Hi Thandiwe,

You asked whether you can get the electronic thermal conductivity of your clean gold crystal from its resistivity, using $\kappa_e = L_0T/\rho$. At 300 K, yes, to about 5%. At 20 K, no.

To see why, follow one electron through one collision with a lattice vibration. It starts at the dashed line in panel (a), $2k_BT$ above the Fermi level $\mu$, moving forward along the current. Its share of the charge current depends on its forward velocity. Its share of the heat current is that velocity times $E-\mu$. The curves are calculated for a simple gold-like metal with a spherical Fermi surface.

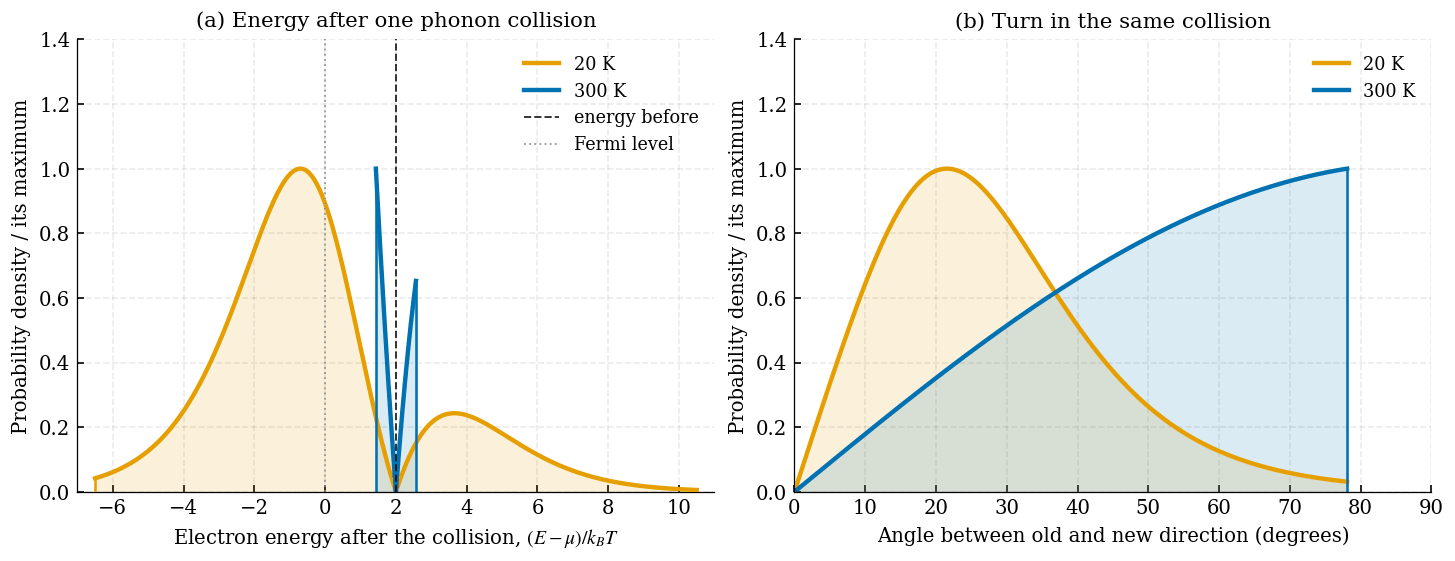

**At 20 K (orange).** Find the peak in panel (b) and take the cosine of its angle. That is the fraction of forward velocity the electron keeps, and it is above 0.9, so the charge current hardly notices the collision.

Now find the higher orange peak in panel (a). It lies on the other side of the Fermi level, at about $-0.7\,k_BT$. The electron's heat share has gone from $+2$ to about $-0.7\times0.93\approx-0.65$, in units of $k_BT$ times the original velocity. It still moves forward, but now it counts against the heat flow. This is no rare event: more than half of the orange area lies left of the dotted line.

**At 300 K (blue).** The most energetic phonon now carries only about $0.57\,k_BT$, so the electron must land between the two blue edges, at about 1.4 and 2.6. The turn, however, can be large, and the most likely one is the largest allowed, 78°. The electron then keeps $\cos78^\circ\approx0.21$ of its forward velocity, and so 21% of its charge share. Its heat share falls to

$$0.21\times\frac{1.4}{2}\approx15\%\quad\text{or}\quad0.21\times\frac{2.6}{2}\approx27\%,$$

depending on whether it gave up or took energy. These lie on either side of 21%: charge and heat are now lost mainly by the same turn, and that is why the formula works.

For a crystal in which defects alone would stop an electron after 10 μm, solving the full transport problem in this model gives a $\kappa_e$ at 20 K that is 6.5 times smaller than $L_0T/\rho$. Please don't divide your own result by 6.5, though. The model leaves out umklapp collisions, which turn electrons sharply even at low temperature, and real pure gold conducts heat several times better at 20 K than the model says.

So use the resistivity for the 300 K point, and measure the heat flow directly at 20 K.

Best,
Mateo